# Complete screening, radiation length and the 7/9 rule

## Conventions and premises

Units: $\hbar=c=1$, $e^2=4\pi\alpha$. The electron mass is $m$, $r_e=\alpha/m$, and $\gamma_E$ is Euler's constant. The metric is $(+,-,-,-)$. The beam runs along $z$, and bold letters are transverse vectors. The target has $n$ atoms per volume, of nuclear charge $Z$, and $\nu=Z\alpha$.

- **P1.** All particle energies are large compared with $m$ and with the transverse momenta. The real photon couples in first order.
- **P2.** The atom is neutral, spherical and large compared with $1/m$. Its nucleus is a static point charge, treated to all orders in $\nu$. Its electrons scatter in lowest order, and its final states are summed over.
- **P3.** Screening is complete, in the sense of Problem 1.
- **P4.** The atoms act independently, so their cross sections add.

## Problem 1. The condition of complete screening

An electron of energy $E$ emits a photon of energy $k=yE$. A photon of energy $k$ creates a pair whose electron has energy $xk$. Find the least momentum transfer $q_{\min}$ for each process. When does the atom act as a thin sheet?

**Solution.** By P1, a particle of energy $E_i$, mass $m_i$ and transverse momentum $\mathbf p$ has longitudinal momentum $E_i-(p^2+m_i^2)/2E_i$. Give the two daughters transverse momenta $\pm\mathbf p$. If the atom takes no energy, it must take the longitudinal momentum $\Delta_{\rm b}/2E$ (bremsstrahlung) or $\Delta_{\rm p}/2k$ (pair), where

$$\Delta_{\rm b}=\frac{p^2}{y}+\frac{p^2+m^2}{1-y}-m^2=\frac{p^2+y^2m^2}{y(1-y)},\qquad \Delta_{\rm p}=\frac{p^2+m^2}{x(1-x)}.\tag{1}$$

The minima lie at $p=0$:

$$q_{\min}^{\rm b}=\frac{m^2y}{2E(1-y)},\qquad q_{\min}^{\rm p}=\frac{m^2}{2kx(1-x)}.$$

Measure the atom by the Thomas–Fermi length

$$a=\frac{C}{\alpha mZ^{1/3}},\qquad C=\frac12\left(\frac{3\pi}{4}\right)^{2/3}.$$

Across the atom, parent and daughters slip in phase by about $q_{\min}a$. The atom acts as a thin sheet if

$$q_{\min}a\ll1,\qquad\text{that is,}\qquad q_{\min}\ll\alpha mZ^{1/3}.\tag{2}$$

This is complete screening. At high energy (2) fails in intervals next to $y=1$, $x=0$ and $x=1$, whose widths fall as the inverse energy. Integrals over $y$ and $x$ below are taken in the limit where these widths vanish.

## Problem 2. The two splitting amplitudes

Find the probability density for $e\to e\gamma$ and $\gamma\to e^+e^-$, first in transverse momentum, then in transverse position.

**Solution.** Use light-front perturbation theory, with $P^\pm=P^0\pm P^3$ and the gauge $\epsilon^+=0$. Let $\zeta$ stand for $y$ or $x$. The amplitude of the two-particle component is the vertex divided by $\Delta$, and its probability is

$$dW=\frac{4\pi\alpha V}{\Delta^2}\,\frac{d\zeta\,d^2p}{16\pi^3\zeta(1-\zeta)}.$$

Here $V$ is the squared spinor vertex, summed over final and averaged over initial spin states. For a photon of four-momentum $K$ and real polarisation $\epsilon$, transversality gives $P\cdot\epsilon=\boldsymbol\epsilon\cdot(P^+\mathbf K/K^+-\mathbf P)$.

*Emission*, $P\to P'+K$. We have $P\cdot\epsilon=P'\cdot\epsilon=\boldsymbol\epsilon\cdot\mathbf p/y$ and $P\cdot P'-m^2=(p^2+y^2m^2)/[2(1-y)]$. The Dirac trace gives

$$V_{\rm b}=2\sum_\epsilon\left[2(P\cdot\epsilon)(P'\cdot\epsilon)+P\cdot P'-m^2\right]=\frac{2\left\{[1+(1-y)^2]p^2+y^4m^2\right\}}{y^2(1-y)}.$$

*Pair*, $K\to P_1+P_2$. Now $(P_1\cdot\epsilon)(P_2\cdot\epsilon)=-(\boldsymbol\epsilon\cdot\mathbf p)^2$ and $P_1\cdot P_2+m^2=\Delta_{\rm p}/2$, so

$$V_{\rm p}=2\sum_\epsilon\left[2(P_1\cdot\epsilon)(P_2\cdot\epsilon)+P_1\cdot P_2+m^2\right]=\frac{2\left\{[x^2+(1-x)^2]p^2+m^2\right\}}{x(1-x)}.$$

Put $\mathbf p=y\mathbf u$ for emission and $\mathbf p=\mathbf u$ for the pair. With (1), both probabilities take one form:

$$dW=\frac{\alpha}{2\pi^2}\,\frac{A_1u^2+A_0m^2}{(u^2+m^2)^2}\,d\zeta\,d^2u,$$

$$\text{emission: } A_1=\frac{1+(1-y)^2}{y},\ A_0=y;\qquad\text{pair: } A_1=x^2+(1-x)^2,\ A_0=1.\tag{3}$$

Each spin amplitude is a linear combination of $\mathbf u/(u^2+m^2)$ and $m/(u^2+m^2)$. The unitary transform $\int d^2u\,e^{i\mathbf u\cdot\boldsymbol\rho}/2\pi$ turns these into $im\hat{\boldsymbol\rho}K_1(m\rho)$ and $mK_0(m\rho)$, with modified Bessel functions $K_l$. Cross terms are odd in $\boldsymbol\rho$ and drop out of the azimuthal average. Hence

$$|\psi(\zeta,\rho)|^2=\frac{\alpha m^2}{2\pi^2}\left[A_1K_1^2(m\rho)+A_0K_0^2(m\rho)\right].\tag{4}$$

The $K_l$ decay exponentially, so the relevant sizes are $\rho\lesssim1/m$.

## Problem 3. One dipole cross section for both processes

Show that the atom enters both processes through the same function of $\rho$.

**Solution.** By P1 and P3, transverse positions are frozen during the passage. An electron at impact parameter $\mathbf b$, with potential energy $U$, gains the eikonal phase $\chi(\mathbf b)=-\int U\,dz$. A positron gains $-\chi$.

*Emission.* Let $\mathbf R$ point from the daughter electron to the photon. It is conjugate to $\mathbf p$, so $\boldsymbol\rho=y\mathbf R$. The energy-weighted centre stays at the parent's position $\mathbf b$, which puts the daughter electron at $\mathbf b-\boldsymbol\rho$. Behind the atom the bare electron carries $e^{i\chi(\mathbf b)}$ and the electron–photon component carries $e^{i\chi(\mathbf b-\boldsymbol\rho)}$. Subtract the dressed electron, in which both carry $e^{i\chi(\mathbf b)}$. What remains is the emission amplitude,

$$\psi\left[e^{i\chi(\mathbf b-\boldsymbol\rho)}-e^{i\chi(\mathbf b)}\right].$$

*Pair.* The bare photon gains no phase. With the electron at $\mathbf b$ and the positron at $\mathbf b-\boldsymbol\rho$, the same subtraction leaves

$$\psi\left[e^{i\chi(\mathbf b)-i\chi(\mathbf b-\boldsymbol\rho)}-1\right].$$

The two brackets have equal modulus. Parseval's theorem turns the sum over final transverse momenta into an integral over $\mathbf b$ and $\boldsymbol\rho$. Closure turns the sum over final atomic states into a ground-state average $\langle\dots\rangle$. Thus

$$\frac{d\sigma}{d\zeta}=\int d^2\rho\,|\psi|^2\,\sigma_d(\rho),\qquad \sigma_d(\rho)=2\int d^2b\,\big\langle1-\cos[\chi(\mathbf b)-\chi(\mathbf b-\boldsymbol\rho)]\big\rangle.\tag{5}$$

## Problem 4. The dipole cross section in Born approximation

Evaluate $\sigma_d$ to second order in $\chi$, for $\rho$ small compared with the atom.

**Solution.** With atomic electrons at $\mathbf r_j$, the Fourier transform of $\chi$ is $(4\pi\alpha/q^2)(Z-\sum_je^{-i\mathbf q\cdot\mathbf r_j})$. Define the form factor $F$ and the incoherent scattering function $S$ by

$$ZF=\Big\langle\sum_je^{-i\mathbf q\cdot\mathbf r_j}\Big\rangle,\qquad ZS=\Big\langle\Big|\sum_je^{-i\mathbf q\cdot\mathbf r_j}\Big|^2\Big\rangle-Z^2F^2.$$

Expand the cosine in (5), apply Parseval's theorem and integrate over the direction of $\mathbf q$:

$$\sigma_d^{\rm Born}=16\pi\alpha^2\int_0^\infty\frac{dq}{q^3}\left[Z^2(1-F)^2+ZS\right]\left[1-J_0(q\rho)\right].$$

Each weight, $g=(1-F)^2$ or $g=S$, goes from 0 to 1 over atomic momenta, which by P2 are small compared with $m$. Assign to it the number

$$L[g]=1+\lim_{Q\to\infty}\left[\int_0^Qg\,\frac{dq}{q}-\ln\frac Qm\right].\tag{6}$$

First take $g_\kappa=q^4/(q^2+\kappa^2)^2$, for which $L=\ln(m/\kappa)+\tfrac12$. The Hankel transform $\int_0^\infty q\,J_0(q\rho)\,dq/(q^2+\kappa^2)^2=\rho K_1(\kappa\rho)/2\kappa$ gives

$$\int_0^\infty\frac{dq}{q^3}\,g_\kappa\,(1-J_0)=\frac{1-\kappa\rho K_1(\kappa\rho)}{2\kappa^2}\ \longrightarrow\ \frac{\rho^2}{4}\left[L-\ln\frac{m\rho}{2}-\gamma_E\right]\qquad(\kappa\rho\to0).$$

Any of the weights differs from $g_\kappa$ at atomic momenta, where $1-J_0=q^2\rho^2/4$ to leading order. The difference adds $(\rho^2/4)\int(g-g_\kappa)\,dq/q$, which replaces $L[g_\kappa]$ by $L[g]$. Therefore

$$\sigma_d^{\rm Born}=4\pi\alpha^2\rho^2\left[Z^2L_{\rm rad}+ZL'_{\rm rad}-(Z^2+Z)\left(\ln\frac{m\rho}{2}+\gamma_E\right)\right],\tag{7}$$

with $L_{\rm rad}=L[(1-F)^2]$ and $L'_{\rm rad}=L[S]$. The structure of the atom has been reduced to two numbers.

## Problem 5. The two radiation logarithms

Take a model atom with mean potential energy $U=-\nu\phi(s)/r$, where $s=r/a$ and $\phi=\sum_ic_ie^{-\beta_is}$. The assumed parameters (Molière's form) are $c_i$ = 0.10, 0.55, 0.35 and $\beta_i$ = 6.0, 1.2, 0.3, so that $\sum_ic_i=1$. For $S$, treat each volume element as an unpolarised Fermi gas. Find both logarithms as functions of $Z$.

**Solution.** *Elastic part.* Poisson's equation gives the electron density $n_e=Z\phi''/(4\pi a^3s)$. Its Fourier transform, with $w=qa$, gives

$$1-F=\sum_i\frac{c_iw^2}{w^2+\beta_i^2}.$$

By partial fractions, for large $w_1$,

$$\int_0^{w_1}\frac{w^3\,dw}{(w^2+\beta_i^2)(w^2+\beta_j^2)}\to\ln w_1-D_{ij},\qquad D_{ij}=\frac{\beta_i^2\ln\beta_i-\beta_j^2\ln\beta_j}{\beta_i^2-\beta_j^2},$$

with $D_{ii}=\ln\beta_i+\tfrac12$. Then (6) reads $L_{\rm rad}=1+\ln(ma)-\sum_{ij}c_ic_jD_{ij}$. Since $a\propto Z^{-1/3}$,

$$L_{\rm rad}=\ln\left(BZ^{-1/3}\right),\qquad B=\frac C\alpha\exp\Big(1-\sum_{ij}c_ic_jD_{ij}\Big).\tag{8}$$

*Inelastic part.* In a Fermi gas, $S$ is the fraction of the Fermi sphere that a shift by $q$ carries outside the sphere. With $\xi=q/2p_F$, this is $S=\tfrac32\xi-\tfrac12\xi^3$ for $\xi<1$, and $S=1$ beyond. Since $\int_0^1S\,d\xi/\xi=\tfrac43$, (6) gives $\tfrac73+\ln(m/2p_F)$. The local Fermi momentum is

$$p_F=(3\pi^2n_e)^{1/3}=\frac{\alpha mZ^{2/3}}{C}\left(\frac{3\pi\phi''}{4s}\right)^{1/3}.$$

Average over the electrons with the normalised weight $s\phi''\,ds$:

$$L'_{\rm rad}=\ln\left(B'Z^{-2/3}\right),\qquad B'=\frac{C}{2\alpha}\exp\left[\frac73-\frac13\int_0^\infty s\phi''\ln\frac{3\pi\phi''}{4s}\,ds\right].\tag{9}$$

This model gives $B$ = 184.8 and $B'$ = 1400. The powers of $Z$ follow from the scaling of $a$ and $p_F$, while the constants depend on the shapes chosen for $F$ and $S$.

From here on, keep the logarithmic forms (8) and (9) and fix the constants at the assumed values $B$ = 184 and $B'$ = 1194 (Tsai's parametrisation). Problem 10 computes the difference between the two pairs of constants.

## Problem 6. The Coulomb correction

Sum the higher orders of the nuclear field in $\sigma_d$.

**Solution.** For $\rho\ll b\ll a$ the phase difference in (5) is of order $\nu\rho/b$. Terms beyond second order fall as $b^{-4}$, so their integral converges at $b\sim\rho\ll a$. There the field is unscreened, $\chi=-2\nu\ln b+\text{const}$, and

$$\chi(\mathbf b)-\chi(\mathbf b-\boldsymbol\rho)=2\nu\tau,\qquad\tau=\ln\frac{|\mathbf b-\boldsymbol\rho|}{b}.$$

A curve of constant $\tau$ is a circle of Apollonius, of radius $\rho/(2|\sinh\tau|)$. The area between neighbouring circles is $\tfrac12\pi\rho^2\cosh\tau\,d\tau/|\sinh\tau|^3$. Both signs of $\tau$ contribute equally, so

$$\sigma_d-\sigma_d^{\rm Born}=2\pi\rho^2\int_0^\infty\left(1-\cos2\nu\tau-2\nu^2\tau^2\right)\frac{\cosh\tau}{\sinh^3\tau}\,d\tau=\pi\rho^2\int_0^\infty\frac{2\nu\sin2\nu\tau-4\nu^2\tau}{\sinh^2\tau}\,d\tau.$$

The second form follows by parts. Insert $1/\sinh^2\tau=4\sum_{j\ge1}je^{-2j\tau}$ and integrate term by term:

$$\sigma_d-\sigma_d^{\rm Born}=-4\pi\nu^2\rho^2f(Z),\qquad f(Z)=\nu^2\sum_{j=1}^\infty\frac{1}{j(j^2+\nu^2)}.$$

The correction is negative and proportional to $\rho^2$. It therefore replaces $L_{\rm rad}$ by $L_{\rm rad}-f$ in (7):

$$\sigma_d=4\pi\alpha^2\rho^2\left[\Phi-(Z^2+Z)\left(\ln\frac{m\rho}{2}+\gamma_E\right)\right],\qquad\Phi=Z^2\left[L_{\rm rad}-f(Z)\right]+ZL'_{\rm rad}.\tag{10}$$

## Problem 7. The integral over the dipole size

Evaluate (5) for arbitrary $A_0$ and $A_1$.

**Solution.** Put $t=m\rho$ and use the Mellin transform

$$M_l(\mu)=\int_0^\infty t^\mu K_l^2(t)\,dt=\frac{2^{\mu-2}}{\Gamma(\mu+1)}\,\Gamma^2\!\left(\frac{\mu+1}{2}\right)\Gamma\!\left(\frac{\mu+1}{2}+l\right)\Gamma\!\left(\frac{\mu+1}{2}-l\right),$$

valid for $\mu>2l-1$. The area element and the factor $\rho^2$ in (10) select $\mu=3$, where $M_1=\tfrac23$ and $M_0=\tfrac13$.

The logarithm comes from differentiating with respect to $\mu$. With the digamma function $\Psi$, the mean of $\ln(t/2)+\gamma_E$ under the weight $t^3K_l^2$ is

$$\gamma_E+\Psi(2)+\tfrac12\left[\Psi(2+l)+\Psi(2-l)\right]-\Psi(4).$$

Now $\Psi(j)+\gamma_E=0,\,1,\,\tfrac32,\,\tfrac{11}{6}$ for $j=1,2,3,4$. The mean is thus $-\tfrac1{12}$ for $l=1$ and $+\tfrac16$ for $l=0$.

The prefactors of (4) and (10) combine to $(\alpha m^2/2\pi^2)(2\pi)(4\pi\alpha^2)/m^4=4\alpha r_e^2$. Hence

$$\frac{d\sigma}{d\zeta}=4\alpha r_e^2\left[\frac{2A_1+A_0}{3}\,\Phi+\frac{A_1-A_0}{18}\,(Z^2+Z)\right].\tag{11}$$

The beam energy does not appear: under P3 both cross sections depend on the energy fraction and not on the energy itself.

## Problem 8. The photon spectrum and the radiation length

Find $k\,d\sigma/dk$, the mean electron energy at depth $z$ under radiative loss, and the number of photons with $y>y_0$ from a thin layer.

**Solution.** For emission, (3) gives $y(2A_1+A_0)/3=\tfrac43-\tfrac43y+y^2$ and $y(A_1-A_0)=2(1-y)$. Define the radiation length $X_0$ and the number $\eta$ by

$$\boxed{\ \frac1{X_0}=4\alpha r_e^2\,n\left\{Z^2\left[L_{\rm rad}-f(Z)\right]+ZL'_{\rm rad}\right\}\ }\qquad\eta=\frac{Z^2+Z}{\Phi}.\tag{12}$$

So $1/\eta$ is the mean of $L_{\rm rad}-f$ and $L'_{\rm rad}$ with weights $Z^2$ and $Z$. Since $k\,d\sigma/dk=y\,d\sigma/dy$, (11) becomes

$$\boxed{\ k\frac{d\sigma}{dk}=\frac{1}{nX_0}\left[\frac43-\frac43y+y^2+\frac\eta9(1-y)\right]\ }\tag{13}$$

By P4 the energy radiated per length is $n\int k\,(d\sigma/dk)\,dk$, with $dk=E\,dy$. The first three terms of the bracket integrate to $\tfrac43-\tfrac23+\tfrac13=1$, and the last to $\eta/18$. The loss rate is linear in $E$, so the mean energy obeys a closed equation as long as P3 holds:

$$\frac{d\bar E}{dz}=-\left(1+\frac\eta{18}\right)\frac{\bar E}{X_0},\qquad\bar E(z)=E\exp\left[-\left(1+\frac{\eta}{18}\right)\frac{z}{X_0}\right].\tag{14}$$

Up to the term $\eta/18$, $X_0$ is the length over which the mean energy falls by a factor of e.

For a layer of thickness $d$, divide (13) by $y$ and integrate from $y_0$ to 1. To first order in $d/X_0$ the number of photons per electron is

$$N=\frac d{X_0}\left[\left(\frac43+\frac\eta9\right)\left(\ln\frac1{y_0}-1+y_0\right)+\frac{1-y_0^2}{2}\right].\tag{15}$$

## Problem 9. The 7/9 rule

Find the pair spectrum and the photon conversion length $\lambda=1/(n\sigma_{\rm p})$.

**Solution.** For the pair, (3) gives $(2A_1+A_0)/3=1-\tfrac43x(1-x)$ and $A_1-A_0=-2x(1-x)$. By (11) and (12),

$$\frac{d\sigma_{\rm p}}{dx}=\frac1{nX_0}\left[1-\frac43x(1-x)-\frac\eta9x(1-x)\right].$$

With $\int_0^1x(1-x)\,dx=\tfrac16$,

$$\boxed{\ \sigma_{\rm p}=\frac{1}{nX_0}\left(\frac79-\frac\eta{54}\right),\qquad\lambda=\frac97\,\frac{X_0}{1-\eta/42}\ }\tag{16}$$

Under pair creation alone, a photon converts within a thickness $d$ with probability $1-e^{-d/\lambda}$.

Up to the term $\eta/42$, $\lambda=\tfrac97X_0$. The factor $\tfrac97$ contains neither $Z$ nor the screening model nor the Coulomb correction. These enter both processes through the same $\Phi$, because both are governed by the same $\sigma_d$.

In units of $1/(nX_0)$, both spectra lie close to curves that are the same for every element. The plot shows the photon spectrum (13) against $y$ and the pair spectrum against $x$ under complete screening, for tungsten ($Z$ = 74, $\eta$ = 0.285 with the assumed $B$ and $B'$) and for $\eta=0$. The horizontal lines mark the means of the $\eta=0$ curves, 1 for emission and $\tfrac79$ for pair creation, whose ratio is the 7/9 rule.

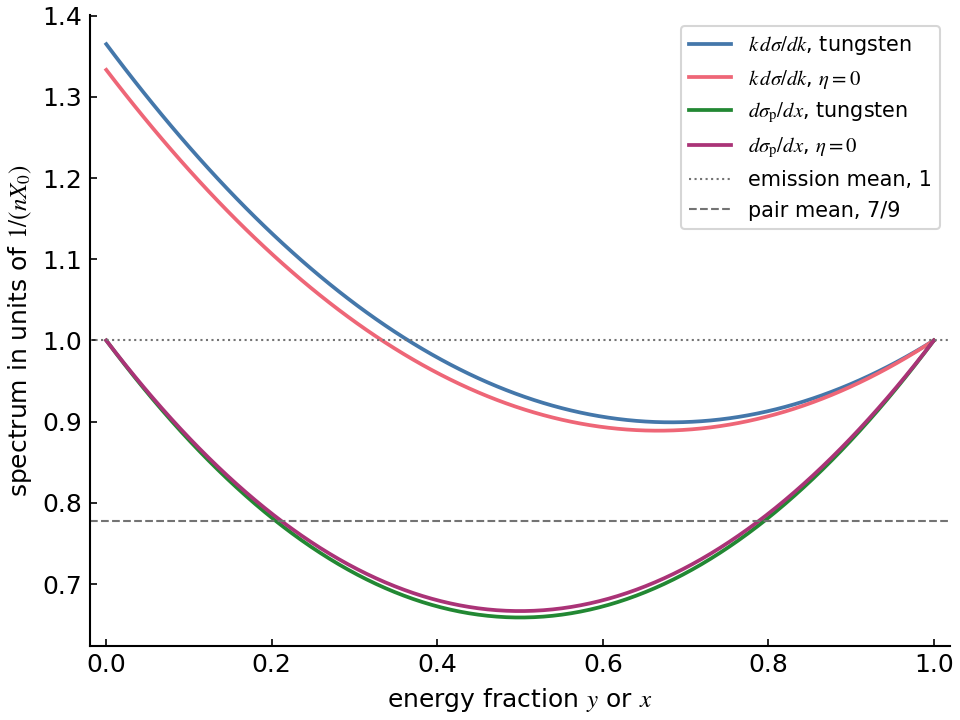

## Problem 10. A tungsten window against a beryllium window

Two windows of thickness $d$ = 0.1 mm are crossed by electrons and by photons of energy 20 GeV. One is of tungsten ($Z$ = 74, atomic mass $M$ = 183.84 amu), the other of beryllium ($Z$ = 4, $M$ = 9.0122 amu). Treat them as model solids obeying P1–P4, with assumed mass densities $\rho_m$ of 19 g/cm³ and 1.8 g/cm³.

(a) Find $X_0$ and $\lambda$. (b) Check the screening condition. (c) Find the mean radiative loss, the number of photons above $y_0$ = 0.1, and the conversion probability. (d) Weigh the separate terms.

**Solution.** (a) Put $n=\rho_m/M$ in (12). The radiation length as a mass per area,

$$\rho_mX_0=\frac{M}{4\alpha r_e^2\,\Phi},$$

does not depend on the density. The results below are those of the model: they rest on the assumed $B$ and $B'$, and $n$, $X_0$ and $\lambda$ rest on the assumed densities.

| Quantity | Tungsten | Beryllium |
|---|---|---|
| $L_{\rm rad}$ | 3.780 | 4.753 |
| $L'_{\rm rad}$ | 4.216 | 6.161 |
| $f(Z)$ | 0.282 | 0.00102 |
| $\Phi$ | 1.947 × 10⁴ | 100.7 |
| $\eta$ | 0.285 | 0.199 |
| $\rho_mX_0$ (g/cm²) | 6.76 | 64.1 |
| $n$ (cm⁻³) | 6.22 × 10²² | 1.20 × 10²³ |
| $X_0$ (mm) | 3.56 | 356 |
| $\lambda$ (mm) | 4.61 | 460 |

(b) The atomic size required by P2 is $ma$ = 28.9 for tungsten and 76.4 for beryllium. The logarithms define two further screening lengths, $\exp(L_{\rm rad})/m$ and $\exp(L'_{\rm rad})/m$. For both elements the second is the largest of the three lengths, so use it in place of $a$ in (2).

With $k=E$ for the incident photons and $\delta=m\exp(L'_{\rm rad})/2E$, the conditions become

$$\delta\,\frac{y}{1-y}\ll1,\qquad\frac{\delta}{x(1-x)}\ll1.$$

Here $\delta$ = 8.65 × 10⁻⁴ for tungsten and 0.00605 for beryllium. Screening is complete wherever $1-y$, $x$ and $1-x$ are large compared with these values.

(c) Use (14), (15) and (16).

| Quantity | Tungsten | Beryllium |
|---|---|---|
| $d/X_0$ | 0.0281 | 2.81 × 10⁻⁴ |
| Mean radiative loss $1-\bar E/E$ (%) | 2.81 | 0.0284 |
| Mean radiated energy (MeV) | 563 | 5.67 |
| Photons with $y>y_0$ per electron | 0.0677 | 6.73 × 10⁻⁴ |
| Photon conversion probability (%) | 2.15 | 0.0217 |

(d) Each entry below is a percentage.

| Term | Tungsten | Beryllium |
|---|---|---|
| Atomic electrons, $ZL'_{\rm rad}/\Phi$ | 1.60 | 24.5 |
| Coulomb correction, $Z^2f/\Phi$ | 7.92 | 0.0163 |
| Addition to the loss rate, $\eta/18$ | 1.58 | 1.10 |
| Excess of $\lambda$ over $\tfrac97X_0$ | 0.683 | 0.475 |
| Decrease of $X_0$ with the constants computed in Problem 5 | 0.18 | 0.71 |

In tungsten the Coulomb correction outweighs the contribution of the atomic electrons. In beryllium the order is reversed. In both model windows $\lambda=\tfrac97X_0$ holds to better than one per cent.

Per atom, tungsten has the larger $\Phi$ by a factor of 193. Its atoms are 20.4 times heavier, so at equal mass per area it presents 9.48 times as many radiation lengths. At equal thickness and the assumed densities the factor is 100. The beryllium window would have to be 10.0 mm thick to present as many radiation lengths as 0.1 mm of tungsten.